Dear colleague,

The hypernetted-chain (HNC) closure, with which you will compare your structure factors of molten NaCl, rests on the assumption that the excess free energy can be cut off at second order in the density change around one ion. I show below where this cut enters and derive the first term that it discards. The volume integral of that term, averaged over species, turns out to fix the gap between two bulk moduli that HNC predicts for one and the same liquid. For a charged-sphere model of the melt at 1100 K, built from a Born–Mayer–Huggins potential, I estimate the gap with the pair functions of the mean spherical approximation in place of those of HNC. This estimate is about as large as the modulus obtained from the structure factor in the same approximation.

## Premises and conventions

The melt is a classical, uniform, stable liquid of two species $i=\pm$ with charges $z_ie=\pm e$. Each species has the number density $\rho/2$, so that $\rho$ counts all ions, and $\beta=1/k_BT$. The energy is a sum of pair potentials of the Born–Mayer–Huggins form

$$v_{ij}(r)=\frac{z_iz_je^2}{4\pi\varepsilon_0r}+A_{ij}\,e^{-r/\lambda}-\frac{W_{ij}}{r^6}.\tag{1}$$

I set the $r^{-8}$ dispersion term to zero and place an impenetrable wall at small $r$, inside the repulsive barrier, to prevent collapse.

The pair distribution functions are $g_{ij}$, and $h_{ij}=g_{ij}-1$. The intrinsic Helmholtz free energy is the ideal-gas functional of the density profiles plus an excess part $F_{\rm ex}$, which I take to have a Taylor expansion about the uniform liquid. Its derivatives define the direct correlation functions,

$$c^{(n)}_{i_1\dots i_n}(\mathbf r_1,\dots,\mathbf r_n)=-\beta\,\frac{\delta^nF_{\rm ex}}{\delta\rho_{i_1}(\mathbf r_1)\cdots\delta\rho_{i_n}(\mathbf r_n)}.\tag{2}$$

I write $c_{ij}(r)$ for $c^{(2)}$ of the uniform liquid. I assume that $h_{ij}$ is integrable, and that $c_{ij}$ is integrable once its Coulomb tail $-\beta z_iz_je^2/4\pi\varepsilon_0r$ is subtracted. Sums over species are taken before integrals over space, so that Coulomb tails cancel by neutrality.

Fourier transforms are $\hat f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, with a vanishing convergence factor for Coulomb tails, and $\int_k$ stands for $\int d^3k/(2\pi)^3$. With the $2\times2$ matrices $\mathsf H_{ij}=\hat h_{ij}/2$ and $\mathsf C_{ij}=\hat c_{ij}/2$, the Ornstein–Zernike equation reads

$$h_{ij}-c_{ij}=\frac\rho2\sum_l c_{il}*h_{lj},\qquad \mathsf H-\mathsf C=\rho\,\mathsf C\mathsf H,\tag{3}$$

where the star is a convolution. The matrix of partial structure factors is $\mathsf S=1+\rho\mathsf H=(1-\rho\mathsf C)^{-1}$. These three matrices commute, and $\mathsf H=\mathsf S\mathsf C$.

A bar denotes the average over the four ordered pairs of species, $\overline X=\frac14\sum_{ij}X_{ij}$. A prime denotes $\partial/\partial\rho$ at fixed temperature, composition and pair potentials.

## Where the assumption enters

Hold one ion of species $t$ at the origin. Because the energy is pairwise additive, the Boltzmann weight of the remaining ions in the grand canonical ensemble is that of the same liquid in the external potential $\phi_i(r)=v_{it}(r)$. Their density is also the conditional density of finding an ion at $\mathbf r$, given one at the origin. This is Percus's test-particle identity,

$$\rho_i(r;\phi=v)=\frac\rho2\,g_{it}(r),\qquad\delta\rho_i(r)=\frac\rho2\,h_{it}(r).\tag{4}$$

The profile minimises the grand potential, so $\ln\rho_i(\mathbf r)+\beta\phi_i(\mathbf r)-c^{(1)}_i(\mathbf r)$ is a constant set by the chemical potential. The uniform liquid has the same constant. Subtracting the two conditions gives

$$\ln g_{it}(r)=-\beta v_{it}(r)+\Delta c_i^{(1)}(r),\tag{5}$$

where $\Delta c^{(1)}_i$ is the change in $c^{(1)}_i$ caused by the density change (4). No term has been dropped so far.

The assumption enters when $\Delta c^{(1)}_i$ is evaluated. If $F_{\rm ex}$ stops at second order in $\delta\rho$, its first derivative is linear in $\delta\rho$, and $\Delta c^{(1)}_i=\frac\rho2\sum_jc_{ij}*h_{jt}$. By (3) this equals $h_{it}-c_{it}$, and (5) becomes the HNC closure,

$$g_{it}=\exp\left(-\beta v_{it}+h_{it}-c_{it}\right).\tag{6}$$

The mean-field Coulomb energy is quadratic in the densities, so the cut leaves it whole. What the cut removes is the anharmonic part of the correlation free energy. The fixed ion does not supply a small parameter for this step: inside its wall $g=0$, and the relative density change is $-1$.

## The first correction

Call everything beyond the linear term of $\Delta c^{(1)}_i$ the bridge function $B_{it}$. Then (5) reads

$$g_{it}=\exp\left(-\beta v_{it}+h_{it}-c_{it}+B_{it}\right).\tag{7}$$

If you invert your pair functions with (6) to obtain a potential, you therefore obtain $v_{it}-k_BT\,B_{it}$ in place of $v_{it}$. A negative $B$ acts as an added repulsion.

The cubic term of $\beta F_{\rm ex}$ is $-\frac16$ times the integral of $c^{(3)}$ against three factors $\delta\rho$, summed over species. Since $c^{(3)}$ is symmetric in its three arguments, differentiation gives three equal terms. With (4), the first contribution to $B$ is

$$B^{(3)}_{it}(r)=\frac{\rho^2}{8}\sum_{jl}\iint c^{(3)}_{ijl}(\mathbf r,\mathbf r_1,\mathbf r_2)\,h_{jt}(r_1)\,h_{lt}(r_2)\,d^3r_1\,d^3r_2.\tag{8}$$

Its value at a given $r$ requires the triplet function, but the volume integral of its average over species can be reduced to pair functions. Raise both densities uniformly by $d\rho/2$, which keeps the liquid neutral. By (2), the response of $c_{jl}$ is an integral over the next derivative:

$$c'_{jl}(|\mathbf r_1-\mathbf r_2|)=\frac12\sum_i\int c^{(3)}_{ijl}(\mathbf r,\mathbf r_1,\mathbf r_2)\,d^3r.\tag{9}$$

A quadratic functional thus has a direct correlation function that is independent of density, and any density dependence of $c$ reveals a cubic term.

Now average (8) over $i$ and $t$, integrate over $\mathbf r$, and use (9). The result is $(\rho^2/16)\sum_{jlt}\iint c'_{jl}\,h_{jt}\,h_{lt}$, a closed chain of three pair functions, which in Fourier space is the integral of a product. Each of the three matrices absorbs a factor $\frac12$, and I obtain

$$M\equiv\rho\int\overline{B^{(3)}}\,d^3r=\frac{\rho^3}{2}\int_k\operatorname{tr}\left(\mathsf C'\mathsf H^2\right).\tag{10}$$

The pure number $M$ is my measure of the first correction. The Coulomb tail of $c$ does not depend on density, so it is absent from $\mathsf C'$.

## What the correction means for the bulk modulus

The isothermal bulk modulus $K=\rho\,\partial P/\partial\rho$ can be obtained in two ways. The first uses the long-wavelength limit of the number structure factor $S_N=1+\rho\,\overline{\hat h}$. In the basis of total number and charge, the charge–charge element of $1-\rho\mathsf C$ diverges as $k^{-2}$ while the other elements stay finite. The compressibility theorem then gives the fluctuation modulus

$$K_{\rm fl}=\frac{\rho k_BT}{S_N(0)}=\rho k_BT\left[1-\rho\,\overline{\hat c}(0)\right].\tag{11}$$

The second way uses the chemical potential. The excess chemical potential of species $t$ is the change in grand potential when the field of the fixed ion is switched on. With $\gamma=h-c$, the quadratic functional gives

$$\beta\mu_t^{\rm ex}=\frac\rho2\sum_i\int\left[g\ln g-h+\beta v\,g-\tfrac12h\gamma\right]_{it}d^3r.$$

The first two terms combine the ideal-gas free energy with the terms linear in $\delta\rho$. The third is the energy in the field, and the last is the quadratic term of $F_{\rm ex}$, rewritten with (3). The closure (6) says that $\ln g+\beta v=\gamma$, which reduces the bracket to $\frac12h\gamma-c$. The mean of the two excess chemical potentials is therefore

$$\beta\mu^{\rm ex}=\rho\int\overline{\left(\tfrac12h\gamma-c\right)}\,d^3r.\tag{12}$$

Differentiate this along a smooth family of HNC solutions at neighbouring densities. From (6), $h'=g\gamma'$, so that $c'=h'-\gamma'=h\gamma'$. The derivative of the integrand is then $\frac12(h'\gamma-h\gamma')=\frac12(hc'-h'c)$. Parseval's theorem gives

$$\beta(\mu^{\rm ex})'=-\overline{\hat c}(0)+\frac12\int_k\operatorname{tr}\left[\mathsf H(\mathsf H-\mathsf C)+\rho\left(\mathsf H\mathsf C'-\mathsf H'\mathsf C\right)\right].$$

The density derivative of (3) is

$$\mathsf H'=\mathsf S\,\mathsf C'\,\mathsf S+\mathsf H^2.\tag{13}$$

When this is inserted, the term $-\rho\operatorname{tr}(\mathsf H^2\mathsf C)$ cancels $\operatorname{tr}[\mathsf H(\mathsf H-\mathsf C)]$. What remains of the trace is $\rho\operatorname{tr}[\mathsf C'(\mathsf H-\mathsf S\mathsf C\mathsf S)]$. Since $\mathsf S\mathsf C\mathsf S=\mathsf H+\rho\mathsf H^2$, this is $-\rho^2\operatorname{tr}(\mathsf C'\mathsf H^2)$, which contains the integrand of (10). Hence $\beta(\mu^{\rm ex})'=-\overline{\hat c}(0)-M/\rho$.

The Gibbs–Duhem relation gives the thermodynamic modulus as $K_{\rm th}=\rho k_BT\,[1+\rho\beta(\mu^{\rm ex})']$. Comparison with (11) yields

$$\Delta K\equiv K_{\rm th}-K_{\rm fl}=-\rho k_BT\,M,\tag{14}$$

with $M$ evaluated from the HNC pair functions. The gap between the two moduli is thus set by the volume integral of the first term that HNC discards, averaged over species. In the untruncated theory the two moduli are equal, so at least one of the two HNC values is in error by $|\Delta K|/2$ or more.

## A model of molten NaCl

I fix the unlike-ion potential from the crystal and write $A$ and $W$ for $A_{+-}$ and $W_{+-}$. Take a static rock-salt lattice with nearest-neighbour distance $r$, in which the short-range terms act between each ion and its six nearest neighbours. Its energy per ion pair is

$$U(r)=-\frac{\alpha e^2}{4\pi\varepsilon_0r}+6\left(A\,e^{-r/\lambda}-\frac W{r^6}\right),$$

where $\alpha$ = 1.7476 is the Madelung constant. The volume per pair is $2r^3$. At the equilibrium distance $r_0$, half the lattice constant, we have $dU/dr=0$ and $d^2U/dr^2=18K_sr_0$, where $K_s=(C_{11}+2C_{12})/3$ is the bulk modulus of the solid. These two conditions read

$$\frac{6A}{\lambda}e^{-r_0/\lambda}=\frac{\alpha e^2}{4\pi\varepsilon_0r_0^2}+\frac{36W}{r_0^7},$$

$$\frac{6A}{\lambda^2}e^{-r_0/\lambda}=18K_sr_0+\frac{2\alpha e^2}{4\pi\varepsilon_0r_0^3}+\frac{252W}{r_0^8}.$$

I use compiled room-temperature values and treat them as those of the static lattice: a lattice constant of 5.64 Å (Wikipedia), and $C_{11}$ = 49.5 GPa and $C_{12}$ = 13.11 GPa (Wang et al. 2016). With an assumed dispersion coefficient $W$ = 7 eV Å$^6$, the ratio of the two conditions gives $\lambda$ = 0.313 Å, and then $A$ = 1430 eV. The resulting potential $v_{+-}$ has its minimum at $r_m$ = 2.31 Å.

For the melt I take an assumed density $\rho$ = 0.032 Å$^{-3}$. At 1100 K this gives $\rho k_BT$ = 0.486 GPa, and the Bjerrum length $L=\beta e^2/4\pi\varepsilon_0$ is 152 Å.

Two further premises make (10) a one-dimensional integral of known functions.

1. I replace the short-range parts of all three pair potentials by a hard core of one diameter $\sigma$, independent of density. Unlike charged spheres have their lowest energy at contact, so I put $\sigma$ at a minimum of the Born–Mayer–Huggins energy. I carry two choices, $r_m$ for the isolated pair and $r_0$ for the crystal, to show how the result depends on this step.
2. I evaluate (10) and (11) with the pair functions of the mean spherical approximation. It follows from (6) by linearising the exponential outside the core, which gives $c_{ij}=-\beta v_{ij}$ for $r>\sigma$, while $h_{ij}=-1$ for $r<\sigma$.

The numbers below belong to this model.

## Evaluating the correction

The model is symmetric under exchange of the two species. All matrices are then diagonal in a number channel $N$ and a charge channel $Z$, with $h_{N,Z}=(h_{++}\pm h_{+-})/2$ and likewise for $c$. The trace in (10) splits, and $M=M_N+M_Z$. The part $M_N$ comes from the cubic term with three factors of the number density, and $M_Z$ from the term with one factor of the number density and two of the charge density.

Put $x=r/\sigma$ and $\eta=\pi\rho\sigma^3/6$. In the number channel $h_N=-1$ inside the core and $c_N=0$ outside. This is the Percus–Yevick problem for hard spheres, whose Wertheim–Thiele solution for $x<1$ is

$$c_N=-p_0+p_1x-p_3x^3,$$

$$p_0=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad p_1=\frac{6\eta\,(1+\eta/2)^2}{(1-\eta)^4},\qquad p_3=\frac{\eta\,p_0}{2}.$$

It gives $1/S_N(0)=p_0$. In the charge channel $h_Z=0$ inside the core and $c_Z=-L/r$ outside. The Waisman–Lebowitz solution for $x<1$ is

$$c_Z=-\frac L\sigma\left(2b-b^2x\right),\qquad b=\frac{1+y-\sqrt{1+2y}}{y},\qquad y=\sigma\sqrt{4\pi L\rho}.$$

Inverting the middle relation gives $y=2b/(1-b)^2$. Since $y\propto\rho^{1/2}$, it follows that $\rho b'=b(1-b)/[2(1+b)]$.

For the transforms put $q=k\sigma$ and

$$T_n(q)=\int_0^1x^{n+2}\,\frac{\sin qx}{qx}\,dx.$$

With $y^2=24\eta L/\sigma$ they are

$$\rho\hat c_N=24\eta\left(-p_0T_0+p_1T_1-p_3T_3\right),\qquad\rho\hat c_Z=-y^2\left(2bT_0-b^2T_1+\frac{\cos q}{q^2}\right).$$

For each channel $\nu$ define $S_\nu=1/(1-\rho\hat c_\nu)$ and $D_\nu=\rho^2\hat c'_\nu$. Differentiating the real-space functions at fixed $\sigma$ gives

$$D_N=24\eta^2\left(-\frac{dp_0}{d\eta}T_0+\frac{dp_1}{d\eta}T_1-\frac{dp_3}{d\eta}T_3\right),\qquad D_Z=-y^2\,\frac{b(1-b)}{1+b}\left(T_0-bT_1\right).$$

Equation (10) becomes

$$M_\nu=\frac1{24\pi\eta}\int_0^\infty q^2D_\nu\,(S_\nu-1)^2\,dq.\tag{15}$$

The sign can be found before any integration. In either channel $h'$ vanishes inside the core, where $h$ is fixed, and $c'$ vanishes outside, where $c$ is fixed. Therefore $\int h'c'\,d^3r=0$. Parseval's theorem and (13) turn this into $\int_k\hat c'\,(S^2\hat c'+\hat h^2)=0$, so that

$$M_\nu=-\frac1{24\pi\eta}\int_0^\infty q^2S_\nu^2D_\nu^2\,dq<0.\tag{16}$$

The two channels cannot cancel. In this model the first correction is repulsive on average over volume and species. Inserted in (14) in place of the HNC value, the model's $M$ gives a positive estimate of the HNC gap $\Delta K$.

Numerical integration of (15) gives the following values, and (16) reproduces them.

| Quantity | $\sigma=r_m$ | $\sigma=r_0$ |
|---|---|---|
| Diameter $\sigma$ (Å) | 2.31 | 2.82 |
| Packing fraction $\eta$ | 0.208 | 0.376 |
| Screening parameter $b$ | 0.718 | 0.741 |
| Number part $M_N$ | −1.15 | −17.5 |
| Charge part $M_Z$ | −4.34 | −3.91 |
| Total $M$ | −5.49 | −21.4 |
| $M/8\eta$ | −3.31 | −7.13 |
| $K_{\rm fl}$ (GPa) | 2.47 | 9.82 |
| $\Delta K=-\rho k_BT\,M$ (GPa) | 2.67 | 10.4 |
| $\Delta K/K_{\rm fl}$ | 1.08 | 1.06 |

The entry $M/8\eta$ is the volume integral of $\overline{B^{(3)}}$ divided by the exclusion volume $4\pi\sigma^3/3$. Its magnitude exceeds one for both diameters, so the correction has the weight of a repulsion of more than $k_BT$ spread over that volume. The integral includes the core, where $g$ vanishes, and it does not determine $B^{(3)}$ at the first peak of $g$.

The two parts respond differently to the diameter. From $r_m$ to $r_0$ the number part grows in magnitude more than tenfold, while the charge part changes by less than a factor of $3/2$. The charge part is the larger at $r_m$ and the number part at $r_0$. Uncharged hard spheres of the same diameter and density have $M=M_N$, so a cubic term borrowed from them would miss 79 % of the total in the first case and 18 % in the second.

The integrand of (15), $dM_\nu/dq=q^2D_\nu(S_\nu-1)^2/24\pi\eta$, is plotted against $q$ for both channels and both diameters at $T$ = 1100 K and $\rho$ = 0.032 Å$^{-3}$, so that the signed area of each curve is the corresponding $M_\nu$. The number part comes mainly from one broad trough, which deepens strongly from $r_m$ to $r_0$. The charge part has an additional narrow trough near the main peak of $S_Z$, and its total area changes little with the diameter.

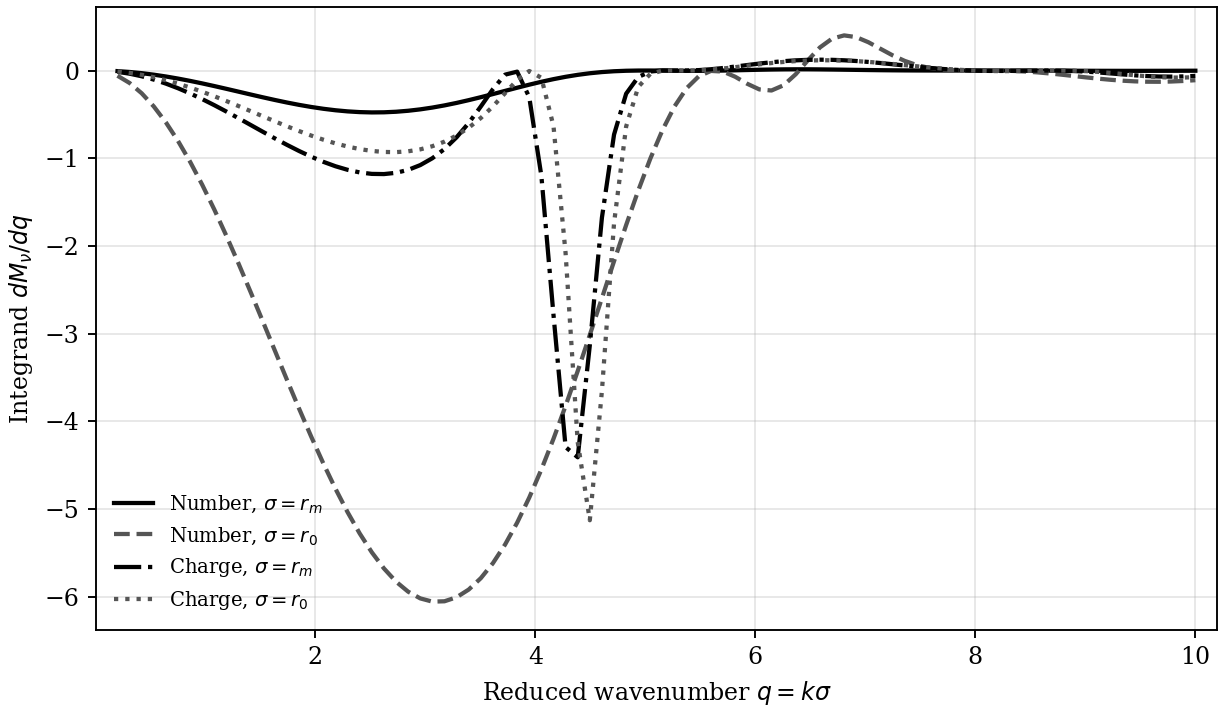

The gap $\Delta K$ differs by a factor of 3.9 between the two diameters, but for both it lies within a quarter of $K_{\rm fl}$. The model's estimate is therefore that at least one of the two HNC moduli is in error by about half of $K_{\rm fl}$ or more. This is the size of the cubic term under the two model premises; the quartic and higher terms of $F_{\rm ex}$ are not part of $M$.

## Obtaining the correction from your data

Equation (10) needs neither the hard cores nor the mean spherical approximation. Differentiating $\rho\mathsf C=1-\mathsf S^{-1}$ gives $\rho^2\mathsf C'=\rho\,\mathsf S^{-1}\mathsf S'\mathsf S^{-1}+\mathsf S^{-1}-1$, and with $\rho\mathsf H=\mathsf S-1$,

$$M=\frac1{2\rho}\int_k\operatorname{tr}\left[\left(\rho\,\mathsf S^{-1}\mathsf S'\mathsf S^{-1}+\mathsf S^{-1}-1\right)(\mathsf S-1)^2\right].\tag{17}$$

The three partial structure factors at two neighbouring densities, both at 1100 K, supply $\mathsf S$ and a difference quotient for $\mathsf S'$. Under the premises of the first section, (17) then gives you $M$, which is $\rho$ times the volume integral of the species-averaged first correction to HNC, for the melt itself.

With best wishes